Curvature response to a sinusoidal film force

An isotropic plate with Young's modulus E and Poisson ratio ν fills |z| ≤ h/2 and carries a film on its upper face, z = h/2. The film force N is the film stress integrated over the film thickness, a force per unit length of cut, positive in tension. It has the same value for cuts normal to x and normal to y, and it varies along x:

N(x) = N₀ + N₁ cos(qx).

The premises are these.

• The film is much thinner than the plate, and its force is prescribed: the strain of the plate does not change it, and the film adds no bending stiffness.
• No outside load acts, and deflections are small enough for linear plate theory.
• The plate is wide: it spans whole periods along x and many periods along y. The fields are those far from the edges y = const, where they do not depend on y.
• The period is long compared with the thickness, qh ≪ 1. Problem 3 derives the first correction to this limit.

The deflection w is positive towards the film side. The curvatures are κx = ∂²w/∂x², κy = ∂²w/∂y² and κxy = ∂²w/∂x∂y, so a plate that is concave towards the film has positive curvature.

Problem 1. From film force to bending moment

Find the total bending moments per unit length, Mx and My, about the mid-plane, in terms of N and the curvatures. Then show that Mx vanishes.

Solution. In a thin plate, normals to the mid-plane stay straight and normal, so bending adds the strains −zκx and −zκy to those of the mid-plane. Plane stress gives the bending part of the plate stress as

σx = −E z (κx + νκy)/(1 − ν²).

Mid-plane strains give a stress that is uniform through the thickness, and its first moment about z = 0 is zero. Multiplying σx by z and integrating from −h/2 to h/2 gives −D(κx + νκy), with the bending stiffness

D = E h³/[12(1 − ν²)].

The film force acts at the height h/2 and adds N h/2. Hence

Mx = −D(κx + νκy) + N h/2,
My = −D(κy + νκx) + N h/2.

Let Q be the transverse shear force per unit length on a cut normal to x. With no y dependence and no transverse load, equilibrium demands dMx/dx = Q and dQ/dx = 0. Thus Mx is linear in x. It is zero at both free edges x = const, so it is zero throughout:

κx + νκy = N(x) h/(2D) = 6(1 − ν²) N(x)/(E h²).   (1)

This is one equation for two curvatures. The second comes from geometry.

Problem 2. Which curvature carries the ripple?

Show that κy cannot vary along x. Then find the mean and the ripple of both curvatures.

Solution. All curvatures derive from one deflection w, so

∂κy/∂x = ∂³w/∂x∂y² = ∂κxy/∂y.

The right side is zero because the fields do not depend on y. Therefore κy is a constant and has no ripple. The cos(qx) part of equation (1) then belongs to κx by itself:

κx,₁ = 6(1 − ν²) N₁/(E h²),   κy,₁ = 0.   (2)

The constant parts need one more balance. No outside moment acts on the plate, so My integrated over a full cut y = const is zero. The cosine terms integrate to zero over whole periods, which leaves

κy + ν⟨κx⟩ = N₀ h/(2D),

where ⟨κx⟩ is the average over x. The average of equation (1) is ⟨κx⟩ + νκy = N₀ h/(2D). Subtracting the two gives (1 − ν)(⟨κx⟩ − κy) = 0, so the mean curvatures are equal, and

⟨κx⟩ = κy = N₀ h/[2D(1 + ν)] = 6(1 − ν) N₀/(E h²).   (3)

Equation (3) is Stoney's formula for a uniform film. Per unit of film force, the ripple in κx is larger than the uniform response by the factor 1 + ν. A uniform film bends the plate in both directions, and the curvature along y takes up part of the moment through ν. The ripple has no such partner.

The moment My keeps a ripple. Inserting equation (2) gives

My,₁ = −νD κx,₁ + N₁ h/2 = (1 − ν) N₁ h/2.

It averages to zero over a period, but it does not vanish point by point. A free edge y = const cannot support it, which is why the solution is stated for the region far from those edges.

Problem 3. What does qh ≪ 1 require?

Treat the plate as an elastic solid of finite thickness and find the ripple of the mid-plane curvature for any qh. Compare it with equation (2).

Solution. The ripple fields do not depend on y, and compatibility again forbids a ripple in the strain along y. The ripple is therefore a plane-strain problem in x and z. Force balance on a film element shows that the film pulls on the upper face with the shear traction dN/dx = −qN₁ sin(qx). The lower face is free, and normal tractions are zero on both faces to first order.

Split the load into a part with σxz even in z and a part with σxz odd in z. The odd part stretches the plate symmetrically about z = 0 and leaves the mid-plane flat. The even part bends it, with σxz = −(qN₁/2) sin(qx) on both faces.

For the bending part take the Airy function φ = f(z) cos(qx), with

σxx = ∂²φ/∂z²,   σzz = ∂²φ/∂x²,   σxz = −∂²φ/∂x∂z.

The biharmonic equation and the odd symmetry of σxx give

f = A sinh(qz) + B z cosh(qz).

The face conditions are f(h/2) = 0 and f′(h/2) = −N₁/2. With s = qh/2 they yield

B = −N₁ sinh s/(sinh 2s − 2s),   A = −B (h/2) coth s.

The curvature follows from the strains through ∂²w/∂x² = 2 ∂εxz/∂x − ∂εxx/∂z. Hooke's law in plane strain reads

2εxz = 2(1 + ν)σxz/E,   εxx = (1 + ν)[(1 − ν)σxx − νσzz]/E.

At z = 0 the amplitude is therefore

κx,₁ = (1 + ν)(q²/E)[Aq − (1 − 2ν)B]
  = (1 + ν)(q²N₁/E) [s cosh s + (1 − 2ν) sinh s]/(sinh 2s − 2s).   (4)

Dividing by the plate result (2) gives the ratio

r = 2s² [s cosh s + (1 − 2ν) sinh s]/[3(1 − ν)(sinh 2s − 2s)].

For small s the bracket in the numerator is 2(1 − ν)s + (2 − ν)s³/3 + …, and sinh 2s − 2s = (4s³/3)(1 + s²/5 + …). Hence

r = 1 + (4 + ν)(qh)²/[120(1 − ν)] + …   (5)

The ratio tends to 1 as qh → 0, so equation (2) is the long-period limit of the elastic solution. The first correction is quadratic in qh.

Problem 4. What does local Stoney analysis recover?

A curvature map is converted to film force point by point. The mean curvature κm = (κx + κy)/2 is inserted into Stoney's formula,

N_St = E h² κm/[6(1 − ν)].

Find N_St for the rippled film, and find a local combination of curvatures that returns N(x) itself.

Solution. From equations (2) and (3),

κm = 6(1 − ν)N₀/(E h²) + 3(1 − ν²)(N₁/(E h²)) cos(qx).

Insertion gives

N_St = N₀ + [(1 + ν)/2] N₁ cos(qx).   (6)

The mean force is correct, but the ripple is reduced by the factor (1 + ν)/2. For 0 ≤ ν ≤ 1/2 this factor lies between 1/2 and 3/4. Two effects compete: averaging with the ripple-free κy halves the signal, while the stronger response of κx restores a factor 1 + ν. If κx alone is put into Stoney's formula, the ripple comes out too large by the factor 1 + ν. If κy alone is used, the ripple is lost.

Equation (1) supplies the remedy:

N(x) = E h² (κx + νκy)/[6(1 − ν²)].   (7)

Under the stated premises it returns both the mean and the ripple. It needs the two curvatures separately, with x taken along the direction in which the force varies.

Problem 5. Striped implantation in a polycrystalline silicon wafer

A square polycrystalline silicon wafer of side 160 mm and thickness 0.2 mm is implanted through a striped mask. The stripes run along y with a period of 20 mm, and each covers half a period. In the stripes, the implanted layer is assumed to be 200 nm deep and to have an assumed uniform in-plane swelling strain ε* of 0.05 %. It is assumed to keep the elastic constants of the wafer. Find the fundamental ripple of the curvature and the ripple of film force that local Stoney analysis reports.

Solution.

Elastic constants. The grains are assumed to be randomly oriented and small compared with the wafer thickness, so the wafer is modelled as isotropic. The compiled values of Oses (2018) for crystalline silicon are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. The bulk modulus is β = (C₁₁ + 2C₁₂)/3. The Voigt and Reuss shear moduli are

G_V = (C₁₁ − C₁₂ + 3C₄₄)/5,
G_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)].

Hill's average G = (G_V + G_R)/2 is adopted as the model of the polycrystal. With β = 97.8 GPa and G = 66.5 GPa,

E = 9βG/(3β + G) = 163 GPa,
ν = (3β − 2G)/[2(3β + G)] = 0.223.

Film force. The wafer holds back the swelling, which puts the layer under biaxial compression. In a stripe of layer depth t,

N_s = −E ε* t/(1 − ν) = −20.9 N/m,

and between stripes N = 0. The layer's centre lies t/2 below the face. Placing its force at h/2 changes the moment arm by the fraction t/h = 0.00100, which is neglected.

With x = 0 at the centre of a stripe, the Fourier series of this square wave has the mean N₀ = N_s/2 and the fundamental amplitude

N₁ = (2/π) N_s = −13.3 N/m.

The plate equations are linear, so each Fourier component can be treated separately.

Premises. For the fundamental, qh = 2πh/period = 0.0628. Equation (5) puts the relative correction to the plate result at 1.8 × 10⁻⁴, which is below one part in a thousand. The mean curvature from equation (3) is −0.00750 m⁻¹. Across the wafer it produces a mid-line sag |κ|L²/8 of 0.0240 mm, where L is the side length. This is less than a fifth of the thickness, in keeping with the small-deflection premise.

Curvature ripple. Equation (2) gives

κx,₁ = 6(1 − ν²)N₁/(E h²) = −0.0117 m⁻¹,   κy,₁ = 0.

The negative sign means that this component is convex towards the implanted face at the stripe centres. Integrating twice gives the deflection ripple −(κx,₁/q²) cos(qx), with an amplitude of 118 nm.

Local Stoney analysis. The factor in equation (6) is (1 + ν)/2 = 0.612. The reported fundamental is

[(1 + ν)/2] N₁ = −8.15 N/m

instead of −13.3 N/m. The missing part, −5.18 N/m, does not signal a weaker implant. It comes from applying a formula for uniform film force to a force that varies along one direction. Equation (7), applied to the same two curvatures, returns the full N₁. These forces and curvatures belong to the model with the assumed layer depth and swelling strain. The factor (1 + ν)/2 does not depend on either of them.

The ripple that Stoney's formula returns is too small with the mean curvature κm, too large with κx alone and absent with κy alone, while the mean force is correct in all three cases. The curves show the mean plus the fundamental over two periods, with x = 0 at a stripe centre, for a wafer thickness of 0.2 mm, a stripe period of 20 mm, and the assumed layer depth of 200 nm and swelling strain of 0.05 %.

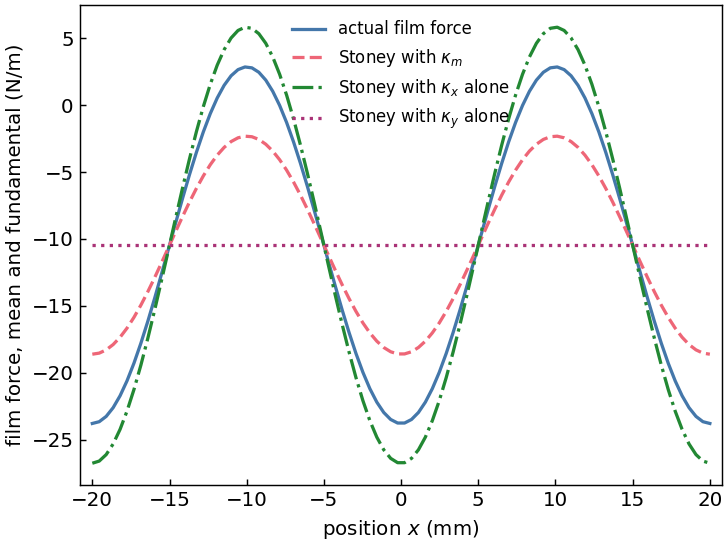

